\section{Melting laws from the Lindemann criterion}

Three premises, namely a Lindemann criterion for melting, a Gr\"uneisen parameter for the lattice frequencies and a linear bulk modulus along the melting line, fix the melting temperature $T_m$ as a function of pressure $P$. The result has the Simon--Glatzel form. Its expansion to first order in compression is the Kraut--Kennedy law.

\subsection{Premises and conventions}

The solid is a monatomic crystal with atomic mass $M$ and volume per atom $V$. Unless stated otherwise, $V$ is taken on the melting line, on the solid side. The subscript $0$ marks the point of that line at $P=0$, and $P\ge 0$ throughout. The premises are as follows.

\begin{enumerate}
\item The lattice vibrations are harmonic at each volume, have a Debye spectrum with cutoff $\omega_D(V)$, and are classical at $T_m$.
\item The crystal melts when the root-mean-square displacement of an atom reaches a fixed fraction $f$ of the nearest-neighbour distance $d$. The structure and the shape of the cell do not change along the line, so that $d=bV^{1/3}$ with constant $b$.
\item The modulus defined along the melting line,
\begin{equation}
K_m\equiv -V\left(\frac{dP}{dV}\right)_{m},
\label{eq:Km}
\end{equation}
obeys $K_m=K_0+K'P$ with constants $K_0>0$ and $K'>0$.
\end{enumerate}

The modulus $K_m$ differs from the isothermal modulus $K_T$. With the volumetric expansivity $\alpha$, a step along the line changes the volume by $d\ln V=-dP/K_T+\alpha\,dT_m$, hence
\begin{equation}
\frac{1}{K_m}=\frac{1}{K_T}-\alpha\frac{dT_m}{dP}.
\label{eq:KmKT}
\end{equation}
The constants $K_0$ and $K'$ below therefore belong to the melting line and not to an isotherm.

\subsection{The Lindemann law}

Let the crystal have $N$ atoms, with $N$ large, and let $q_s$ be the normal coordinates obtained from the atomic displacements by an orthogonal transformation. Such a transformation preserves the sum of squares, so $\sum_i |\mathbf u_i|^2=\sum_s q_s^2$. Equipartition gives $\tfrac12 M\omega_s^2\langle q_s^2\rangle=\tfrac12 k_BT$ for each of the $3N$ modes. The mean-square displacement per atom is then
\begin{equation}
\langle u^2\rangle=\frac1N\sum_s\frac{k_BT}{M\omega_s^2}
=\frac{3k_BT}{M}\int_0^{\omega_D}\frac{3\omega^2}{\omega_D^3}\,\frac{d\omega}{\omega^2}
=\frac{9k_BT}{M\omega_D^2},
\label{eq:u2}
\end{equation}
where $3\omega^2/\omega_D^3$ is the normalised Debye density of modes. Setting $\langle u^2\rangle=f^2d^2$ at $T=T_m$ gives
\begin{equation}
T_m=\frac{f^2b^2M}{9k_B}\,\omega_D^2\,V^{2/3}.
\label{eq:lind}
\end{equation}

The Gr\"uneisen parameter is defined by
\begin{equation}
\gamma(V)\equiv-\frac{d\ln\omega_D}{d\ln V}.
\label{eq:gamma}
\end{equation}
In the logarithm of Eq.~\eqref{eq:lind} the prefactor is constant, and differentiation yields
\begin{equation}
\frac{d\ln T_m}{d\ln V}=-2\gamma+\frac23=-2\left(\gamma-\frac13\right).
\label{eq:slopeV}
\end{equation}
For $\gamma>1/3$ the melting temperature rises as the solid is compressed.

\subsection{The Simon--Glatzel law}

Now let $\gamma$ be constant. Integration of Eq.~\eqref{eq:slopeV} from $V_0$ to $V$ gives
\begin{equation}
\frac{T_m}{T_0}=\left(\frac{V_0}{V}\right)^{2\gamma-2/3}.
\label{eq:TV}
\end{equation}
The volume follows from premise 3. Equation~\eqref{eq:Km} separates into $-d\ln V=dP/(K_0+K'P)$, and integration from zero pressure gives the Murnaghan relation
\begin{equation}
\frac{V_0}{V}=\left(1+\frac{K'P}{K_0}\right)^{1/K'}.
\label{eq:murn}
\end{equation}
Insertion into Eq.~\eqref{eq:TV} produces
\begin{equation}
T_m=T_0\left(1+\frac Pa\right)^{1/c},\qquad
a=\frac{K_0}{K'},\qquad
c=\frac{K'}{2\gamma-2/3},
\label{eq:simon}
\end{equation}
for $\gamma\neq1/3$. Solved for the pressure, this is $P=a\left[(T_m/T_0)^c-1\right]$. The initial slope is
\begin{equation}
\left.\frac{dT_m}{dP}\right|_{0}=\frac{T_0}{ac}=\frac{2(\gamma-1/3)\,T_0}{K_0},
\label{eq:slopeP}
\end{equation}
from which $K'$ has cancelled.

\subsection{Closure with the Slater parameter}

The exponent depends on both $\gamma$ and $K'$. A further premise links them. Let the mean sound velocity $v$ obey $v^2=\beta K_m/\rho$, where $\rho=M/V$ is the mass density and $\beta$ is constant along the line. The Debye cutoff is $\omega_D=v(6\pi^2/V)^{1/3}$, so
\begin{equation}
\omega_D^2=\frac{\beta(6\pi^2)^{2/3}}{M}\,K_m\,V^{1/3}.
\label{eq:wD}
\end{equation}
Equation~\eqref{eq:Km} and premise 3 give $d\ln K_m/d\ln V=(V/K_m)\,K'\,(dP/dV)_m=-K'$. Half the logarithmic derivative of Eq.~\eqref{eq:wD}, with its sign reversed, is therefore
\begin{equation}
\gamma=\frac{K'}2-\frac16,\qquad\text{or}\qquad K'=2\gamma+\frac13.
\label{eq:slater}
\end{equation}
A constant $K'$ thus implies a constant $\gamma$, in agreement with the assumption behind Eq.~\eqref{eq:TV}. Substitution into Eq.~\eqref{eq:simon} leaves a single parameter in the exponent:
\begin{equation}
c=\frac{2\gamma+1/3}{2\gamma-2/3}=\frac{6\gamma+1}{6\gamma-2}=\frac{K'}{K'-1}.
\label{eq:cslater}
\end{equation}
Since $c-1=3/(6\gamma-2)$, every $\gamma>1/3$ gives $c>1$. The second derivative of Eq.~\eqref{eq:simon} with respect to $P$ carries the factor $(1/c)(1/c-1)$, which is then negative, so the melting curve is concave in pressure.

The same closure can be checked without the exponents. Inserting Eq.~\eqref{eq:wD} into Eq.~\eqref{eq:lind} shows that $T_m\propto K_mV$, hence
\begin{equation}
\frac{T_m}{T_0}=\frac{K_mV}{K_0V_0}
=\left(1+\frac Pa\right)^{1-1/K'},
\label{eq:KV}
\end{equation}
which agrees with Eq.~\eqref{eq:cslater}.

\subsection{The Kraut--Kennedy law}

Define the compression along the melting line as $x=\Delta V/V_0$ with $\Delta V=V_0-V$, so that $x$ is positive under pressure. For this step $\gamma$ may vary smoothly with volume. From $V=V_0(1-x)$ it follows that $d\ln V=-dx/(1-x)$, and Eq.~\eqref{eq:slopeV} becomes
\begin{equation}
\frac{d\ln T_m}{dx}=\frac{2\left(\gamma-1/3\right)}{1-x}.
\label{eq:slopex}
\end{equation}
Its value at $x=0$ is $C=2(\gamma_0-1/3)$, with $\gamma_0=\gamma(V_0)$. To first order in $x$,
\begin{equation}
T_m=T_0\left(1+C\,\frac{\Delta V}{V_0}\right),\qquad
C=2\left(\gamma_0-\frac13\right).
\label{eq:kk}
\end{equation}

For constant $\gamma$, Eq.~\eqref{eq:TV} reads $T_m/T_0=(1-x)^{-C}$, and its binomial series is
\begin{equation}
(1-x)^{-C}=1+Cx+\frac{C(C+1)}2x^2+\cdots,\qquad 0\le x<1.
\label{eq:series}
\end{equation}
If $C>0$, all coefficients are positive, so the linear law lies below the constant-$\gamma$ law at every $0<x<1$.

The linear law holds at finite compression if $\gamma$ varies in a particular way. Inserting $T_m=T_0(1+Cx)$ into Eq.~\eqref{eq:slopex} and solving for $\gamma$ gives
\begin{equation}
\gamma(x)=\frac13+\frac C2\,\frac{1-x}{1+Cx}.
\label{eq:gammakk}
\end{equation}
For $C>0$ the numerator falls and the denominator grows with $x$, so this $\gamma$ decreases on compression.

The path on which the compression is taken also matters. On the isotherm $T=T_0$ the compression is $x_T=P/K_T$ to first order, whereas on the melting line $x=P/K_m$. By Eq.~\eqref{eq:KmKT}, the coefficient of $x_T$ is then $C\,K_T/K_m=C\left(1-\alpha K_T\,dT_m/dP\right)$, evaluated at $P=0$ and $T=T_0$.

\subsection{Illustration: a model metal in place of indium}

Consider a model metal that stands in for an indium contact compressed to 10 GPa. Its parameters are assumed, and the results belong to the model: $T_0=$ 430 K, $K_0=$ 35 GPa, $K'=$ 5 and a constant $\gamma=$ 2.2.

Equation~\eqref{eq:simon} gives $a=$ 7.00 GPa and $c=$ 1.34. The initial slope from Eq.~\eqref{eq:slopeP} is 45.9 K/GPa. At 10 GPa, Eq.~\eqref{eq:murn} gives a compression $x=$ 0.163, and the Simon--Glatzel law yields
\begin{equation}
T_m=834\ \mathrm{K}.
\end{equation}

The linear law, Eq.~\eqref{eq:kk}, has $C=$ 3.73 and gives 691 K at the same compression, which is 143 K lower. At 1 GPa the compression is 0.0264, and the two laws give 475.1 K and 472.3 K, a difference of 2.78 K. In both cases the linear law lies below, as Eq.~\eqref{eq:series} requires.

If the assumed $\gamma$ is replaced by the Slater value of Eq.~\eqref{eq:slater}, then $\gamma=$ 2.33 and $c=$ 1.25. The melting temperature at 10 GPa becomes 874 K. It is higher because the larger $\gamma$ lowers $c$ at fixed $a$.

Pressure $P$ runs from 0 to 10 GPa in the figure, which shows $T_m$ of the model metal from the Simon--Glatzel law with the assumed $\gamma=$ 2.2 and with the Slater value, and from the linear law with the assumed $\gamma$; $T_0=$ 430 K, $K_0=$ 35 GPa and $K'=$ 5 are held fixed. The three curves start together at $T_0$ and separate as the pressure rises, with the linear law lowest and the Slater closure highest.

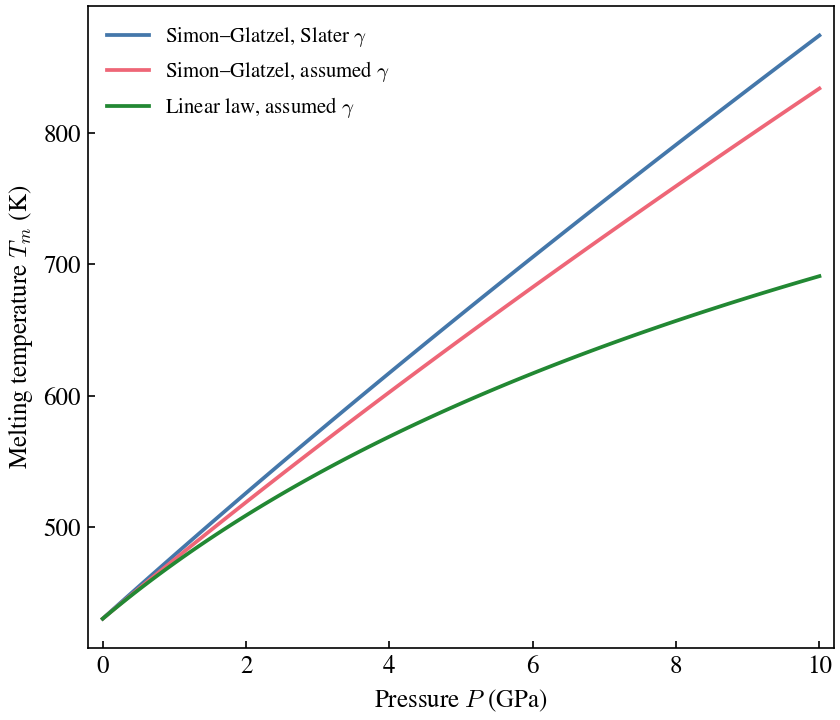

